Critical thickness for agglomeration of a polycrystalline silicide film

1. Model and result

Where a grain boundary reaches a face of a film, a groove trades boundary area for face area. We find the mean thickness at which the equilibrium grooves from the top and the bottom meet. The film is a model of CoSi₂ on polysilicon, defined by four premises.

P1, geometry. All grains are alike. Each is represented by a circular cylinder of fixed radius R with its axis along the film normal. The cylinder wall is the grain boundary, and it stays in place. At each point of the wall the neighbouring grain is taken to be the mirror image of the grain considered, so each grain carries half the energy of its wall.

P2, energies. Face 1 is the free upper surface of the silicide, with free energy per area γ_1. Face 2 is the interface with the silicon, with γ_2. The boundary between silicide grains has γ_gb. All three are positive constants, independent of orientation, and γ_gb < 2γ_j for j = 1, 2. The temperature is uniform, and there is no elastic or gravitational energy.

P3, conservation. Silicide and silicon are incompressible and keep their compositions and their volumes. Matter can move along each face, so both faces can change shape.

P4, support. The polysilicon is a structureless medium that fills the space below face 2. Its own grain boundaries are given no energy, and its bulk free energy does not depend on its shape.

The reference plane is the midplane of the flat, ungrooved film of thickness h. In this plane x is the position vector from the grain axis, and r = |x|. Let u_1(x) be the height of face 1 above the plane and u_2(x) the depth of face 2 below it, so that both count outward from the silicide. The local thickness is w = u_1 + u_2, and its value at the rim r = R is the height b of the grain boundary. We call the film continuous if w > 0 on the whole disc r ≤ R, rim included. An equilibrium is a shape whose free energy is stationary under all small changes that the premises allow.

Conservation of the silicon fixes the mean of u_2 at h/2. Conservation of the silicide then fixes the mean of u_1 at the same value. With integrals over dA taken across the disc,

    ∫ u_j dA = πR²h/2,   j = 1, 2.   (1)

The result to be derived is that the equilibrium faces are spherical caps and that the two grooves meet at h = h_c, where

    h_c/R = Σ_j t_j(3 + t_j²)/6,
    t_j = tan(θ_j/2),   sin θ_j = γ_gb/(2γ_j).   (2)

The sum runs over both faces. The angle θ_j lies between 0 and π/2 and is the inclination of face j to the film plane at the rim, so the groove opens with the dihedral angle π − 2θ_j. A film with h ≤ h_c has no continuous equilibrium shape.

2. Route A: local equilibrium and geometry

This route takes the faces to be symmetric about the grain axis. It imposes equilibrium along each face and at each groove root, and then counts volume.

Step A1. Uniform curvature

Let κ_j be the sum of the two principal curvatures of face j, positive where the face bulges outward. Advancing a small piece of the face so that it sweeps out a volume δV increases the area by κ_j δV and costs the free energy γ_j κ_j δV. This is the Gibbs–Thomson law for an isotropic interface.

Now carry a volume δV of silicide from a place with curvature κ′ to a place with curvature κ″ on the same face. On face 2 an equal volume of silicon moves the opposite way, so the bulk energies are unchanged on either face. The free energy changes by γ_j(κ″ − κ′)δV. In equilibrium this vanishes for every pair of places, and therefore κ_j is uniform over the face.

Define the local slope angle φ by tan φ = −du_j/dr. Along a meridian with arc length ℓ we have dr = cos φ dℓ, so the meridional curvature is dφ/dℓ = d(sin φ)/dr. The other principal curvature of a surface of revolution is (sin φ)/r. Their sum is

    κ_j = (1/r) d(r sin φ)/dr.   (3)

For constant κ_j this integrates to sin φ = κ_j r/2 + C/r. The constant C must be zero, because sin φ stays bounded as r → 0. Hence

    sin φ = κ_j r/2.   (4)

Step A2. Force balance at the groove root

Three interfaces meet at the root of a groove: the grain boundary and the faces of the two adjoining grains. An isotropic interface pulls on this line with a force per length equal to its energy per area, directed along the interface and away from the line.

The boundary pulls along the film normal, toward the interior of the film, with γ_gb. Each face pulls with γ_j at the angle θ_j = φ(R) to the film plane, and so has the outward normal component γ_j sin θ_j. The components in the film plane cancel by the mirror symmetry of P1. The root is free to slide along the wall, so the normal components must cancel as well:

    2γ_j sin θ_j = γ_gb.   (5)

By P2 this equation has one solution between 0 and π/2. Setting r = R in (4) gives κ_j = 2 sin θ_j/R, and with (5)

    γ_j κ_j = γ_gb/R.   (6)

The right side is the same for both faces. The cost per volume of adding silicide is thus equal at the top and the bottom, and the two faces are also in equilibrium with each other.

Step A3. Shape and volume of a cap

Write ρ_j = 2/κ_j = R/sin θ_j. Equation (4) becomes sin φ = r/ρ_j, so that du_j/dr = −r/√(ρ_j² − r²). Integration from the rim gives

    u_j(r) − u_j(R) = √(ρ_j² − r²) − ρ_j cos θ_j.

This is a spherical cap of radius ρ_j standing on the rim circle. Its height at the axis is

    H_j = ρ_j(1 − cos θ_j) = R(1 − cos θ_j)/sin θ_j = R t_j,   (7)

where the last step uses the half-angle identity for t_j = tan(θ_j/2).

A slice of the cap at the distance y from its apex is a disc of squared radius 2ρ_j y − y². Adding the slices from y = 0 to H_j gives the volume V_j = π(ρ_j H_j² − H_j³/3). The last slice has radius R, so R² = 2ρ_j H_j − H_j². Eliminating ρ_j with this relation and inserting (7), we obtain

    V_j = πH_j(3R² + H_j²)/6 = πR³ t_j(3 + t_j²)/6.   (8)

Step A4. Depth of the grooves

The integral of u_j over the disc is the sum of a cylinder and a cap, πR² u_j(R) + V_j. By (1) it equals πR²h/2. The groove root therefore lies at u_j(R) = h/2 − d_j, where

    d_j = V_j/(πR²) = R t_j(3 + t_j²)/6   (9)

is the depth of the groove measured from the original flat face. This depth does not depend on h. The height of boundary left between the two roots is

    b = h − d_1 − d_2 = h − R Σ_j t_j(3 + t_j²)/6.   (10)

Both u_1 and u_2 decrease with r, so b is the least thickness of the film. It vanishes at h = d_1 + d_2, which is the h_c of (2).

Each step above was a necessary condition for an axisymmetric equilibrium with a grain boundary of positive height. For h ≤ h_c these conditions give b ≤ 0, which contradicts continuity. No continuous axisymmetric equilibrium exists at such a thickness.

3. Route B: a lower bound on the total energy

This route uses neither curvatures nor forces, and it assumes no symmetry of the faces. It finds the least free energy of a grain from an inequality and then obtains the boundary height as a derivative of that energy.

Step B1. The energy as an integral over the disc

The free energy of one grain consists of its two faces and half of its wall. With ∮ dl taken around the rim,

    E = Σ_j γ_j ∫ √(1 + |∇u_j|²) dA + (γ_gb/2) ∮ (u_1 + u_2) dl.   (11)

We minimise this expression over all continuously differentiable u_1 and u_2 that obey (1). The condition w > 0 is set aside for now and restored in step B4.

The wall term can be moved into the disc. The planar vector field u_j x has the divergence 2u_j + x·∇u_j, and its outward component at the rim is R u_j. The divergence theorem and (1) give

    R ∮ u_j dl = πR²h + ∫ x·∇u_j dA.

Introduce the abbreviations

    s_j = γ_gb/(2γ_j),   c_j = √(1 − s_j²),   a_j = s_j x/R.

By P2 the vector a_j has a length less than 1 throughout the disc. Equation (11) becomes

    E = πRhγ_gb + Σ_j γ_j ∫ [√(1 + |∇u_j|²) + a_j·∇u_j] dA.   (12)

The first term is independent of the shape. The integrand of the second contains u_j through its gradient alone, so it can be bounded point by point.

Step B2. The least energy

For planar vectors q and a with |a| < 1, form the three-component vectors (1, q) and (√(1 − |a|²), −a). The second has unit length. By the Cauchy–Schwarz inequality their scalar product is at most √(1 + |q|²), which rearranges to

    √(1 + |q|²) + a·q ≥ √(1 − |a|²).   (13)

Equality holds if and only if the two vectors are parallel, that is, for q = −a/√(1 − |a|²).

Apply (13) with q = ∇u_j and a = a_j. The bound is reached at every point at once if the field −a_j/√(1 − |a_j|²) is a gradient. It is one, as differentiation shows: it is the gradient of

    U_j = (R/s_j) √(1 − s_j²r²/R²) + K_j.   (14)

The constant K_j is fixed by (1), and its value will not be needed. The pair U_1, U_2 is therefore the unique minimiser. Each U_j describes part of a sphere of radius R/s_j, so the axial symmetry and the cap shape are results of this route.

The least energy follows by integrating the right side of (13). The substitution v = 1 − s_j²r²/R² gives

    ∫ √(1 − s_j²r²/R²) dA = (πR²/s_j²) ∫ √v dv = 2πR²(1 − c_j³)/(3s_j²),

where v runs from c_j² to 1. Hence

    E_min = πRhγ_gb + (2πR²/3) Σ_j γ_j (1 − c_j³)/s_j².   (15)

Step B3. The boundary height as a derivative

The minimiser has the same thickness b all around the rim, so its wall term in (11) is πRbγ_gb. Freeze this shape and change the boundary energy from γ_gb to a nearby value γ, keeping γ_1, γ_2, R and h fixed. The energy of the frozen shape is linear in γ with the slope πRb.

This energy cannot lie below E_min evaluated at γ, and it equals E_min at γ = γ_gb. The difference of the two is a differentiable function of γ with a minimum at γ_gb, so their slopes agree there:

    ∂E_min/∂γ_gb = πRb.   (16)

To differentiate (15), use ∂s_j/∂γ_gb = 1/(2γ_j) and dc/ds = −s/c, with the index dropped for the moment. Then

    d/ds [(1 − c³)/s²] = (3cs² − 2 + 2c³)/s³ = −(2 − 3c + c³)/s³,

where the last step uses s² = 1 − c². The factors γ_j cancel, and (16) yields

    b = h − R Σ_j (2 − 3c_j + c_j³)/(3s_j³).   (17)

Now define θ_j by sin θ_j = s_j and put t_j = tan(θ_j/2). The half-angle formulas read s = 2t/(1 + t²) and c = (1 − t²)/(1 + t²). They give 1 − c = 2t²/(1 + t²) and 2 + c = (3 + t²)/(1 + t²), so that

    2 − 3c + c³ = (1 − c)²(2 + c) = 4t⁴(3 + t²)/(1 + t²)³,
    3s³ = 24t³/(1 + t²)³.

The quotient of these two lines is t(3 + t²)/6. Equation (17) is thus b = h − h_c with the h_c of (2).

Step B4. Restoring continuity

By (14) the minimiser is thinnest at the rim. For h > h_c it is therefore continuous, and it has the lowest energy of all continuous shapes of the grain.

For h ≤ h_c the minimiser is not continuous. Take any continuous shape u_1, u_2 and join it to the minimiser by the family

    u_j(λ) = (1 − λ)u_j + λU_j,   0 ≤ λ ≤ 1.   (18)

Every member obeys (1). The function √(1 + |q|²) is strictly convex, because its matrix of second derivatives has the positive eigenvalues (1 + |q|²)^(−3/2) and (1 + |q|²)^(−1/2). The other terms of (12) are linear in λ or constant. The two end shapes differ and have equal means, so their gradients differ, and E(λ) is strictly convex. Its minimum is at λ = 1. It therefore falls along the whole path, and its initial slope is at most E_min − E(0), which is negative.

For small λ the film is still continuous. Every continuous shape thus admits an allowed change that lowers its energy to first order, and none is an equilibrium. Following the path further brings the least thickness to zero with no energy barrier on the way. If the starting shape is the flat film, the thickness at the rim is h − λh_c, and the grooves meet at λ = h/h_c.

4. What each route assumes

Both routes rest on P1 to P4. Circles do not tile a plane, so the circular cell of P1 is a definition of the model, and R is the radius of that cell. Holding R fixed excludes grain growth, and (1) excludes any net transfer of silicide between grains. P4 is the reason why no property of the silicon grains appears in (2). Neither route contains a transport coefficient, so the criterion concerns equilibrium and sets no time scale. Neither assigns an energy to bare silicon, so the statement for h > h_c is a comparison among continuous films.

Route A assumes in addition that the faces are axisymmetric and twice differentiable. It takes two local laws as inputs, the Gibbs–Thomson law and the balance of tensions at a root. The isotropy in P2 enters both: it makes the cost per volume equal to γ_j κ_j, and it makes each interface pull along itself. The condition γ_gb < 2γ_j is needed for (5) to have a solution below π/2. The route finds the stationary shape and the depth of each groove, and it excludes continuous axisymmetric equilibria for h ≤ h_c.

Route B assumes that each face is a single-valued, continuously differentiable function over the disc, and that the energy is the sum (11). Isotropy enters through the constant factors γ_j in that sum. The circular cell enters through the constant outward component R of the vector x at the rim. The condition γ_gb < 2γ_j is needed for |a_j| < 1 in (13). Shapes with negative thickness serve as mathematical comparisons, and the physical argument of step B4 uses the part of the path on which w > 0. The route excludes continuous equilibria of any symmetry for h ≤ h_c, and it shows that the caps are the global minimum among continuous shapes for h > h_c.

The local conditions of route A can be recovered from route B. The slope of (14) at the rim has the magnitude s_j/c_j = tan θ_j, which reproduces the force balance (5). The derivative of (15) with respect to the grain volume πR²h at fixed R is γ_gb/R, which reproduces the cost per volume in (6).

5. Consequences and model numbers

Each term of (2) increases with t_j, and t_j increases with s_j. The critical thickness therefore rises with γ_gb and falls when either face energy is raised. Since t_j = s_j/(1 + c_j) lies between s_j/2 and 1, each term lies between s_j/4 and 2/3, and

    (Rγ_gb/8)(1/γ_1 + 1/γ_2) < h_c < 4R/3.   (19)

Because h_c is proportional to R, the criterion can also be read as a limit on the grain size. A film of thickness h has a continuous equilibrium for R < R_c, where

    R_c = h / [Σ_j t_j(3 + t_j²)/6].   (20)

For the model of CoSi₂ on polysilicon we take the assumed values γ_1 = 1.5 J/m², γ_2 = 0.6 J/m² and γ_gb = 0.7 J/m², and an assumed grain radius R = 100 nm. The numbers that follow belong to this model and are not measured properties of CoSi₂. Equations (5) and (9) give

    Free surface: θ_1 = 13.5°, t_1 = 0.118, d_1 = 5.94 nm.
    Silicon interface: θ_2 = 35.7°, t_2 = 0.322, d_2 = 16.7 nm.

Thus h_c/R = 0.226 and h_c = 22.6 nm, compared with the lower bound of 20.4 nm from (19). The buried face has the lower energy and hence the deeper groove, which supplies 74 % of h_c.

The figure compares the critical thickness h_c = d_1 + d_2 with its lower bound from (19) as γ_gb varies, at fixed γ_1 = 1.5 J/m², γ_2 = 0.6 J/m² and R = 100 nm. The bound is close to h_c at small γ_gb, but h_c rises ever more steeply above it as γ_gb approaches the limit 2γ_2 = 1.2 J/m² set by P2. The two groove depths, also plotted, show that this upturn comes mainly from the buried face, while d_1 stays nearly proportional to γ_gb.

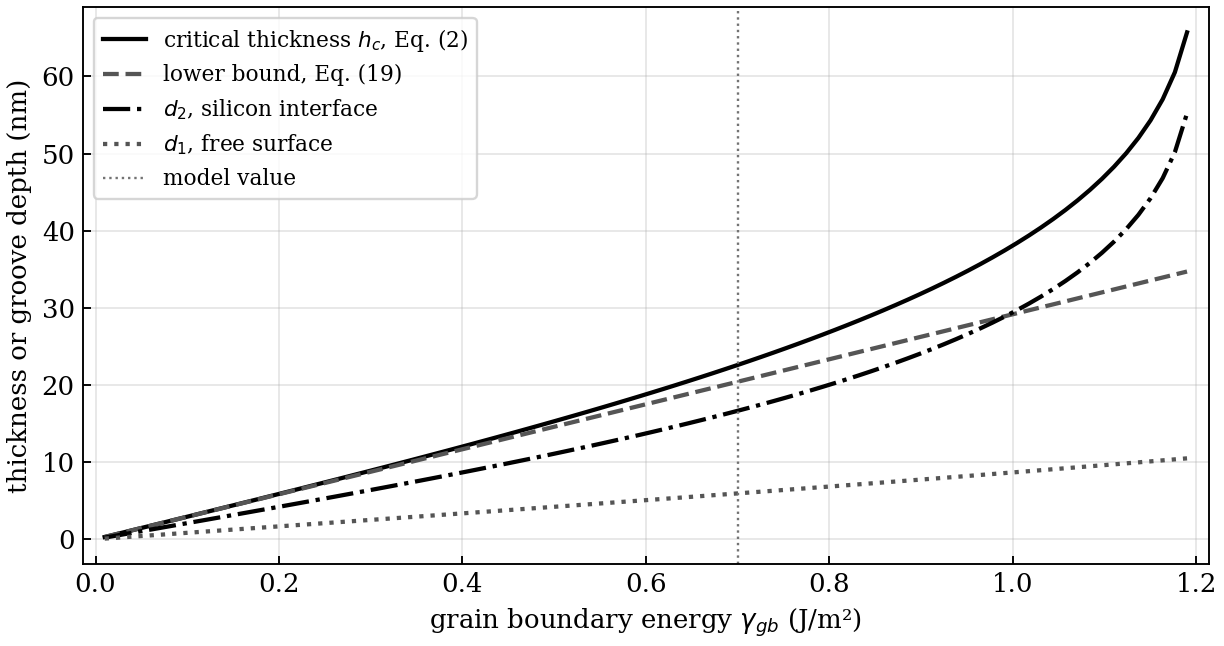

A film with h = 30 nm is above the critical thickness and keeps a boundary of height b = 7.41 nm at equilibrium. By (20), its grooves would meet at a grain radius of 133 nm.

A film with h = 20 nm is below the critical thickness. Along the path (18) from the flat film, its grooves meet at λ = 0.885. The energy per film area E/(πR²), evaluated from (11), falls from 2.240 J/m² for the flat film to 2.187 J/m² at half that value of λ, and to 2.166 J/m² where the grooves meet. A continuous equilibrium at this thickness requires a grain radius below 88.5 nm.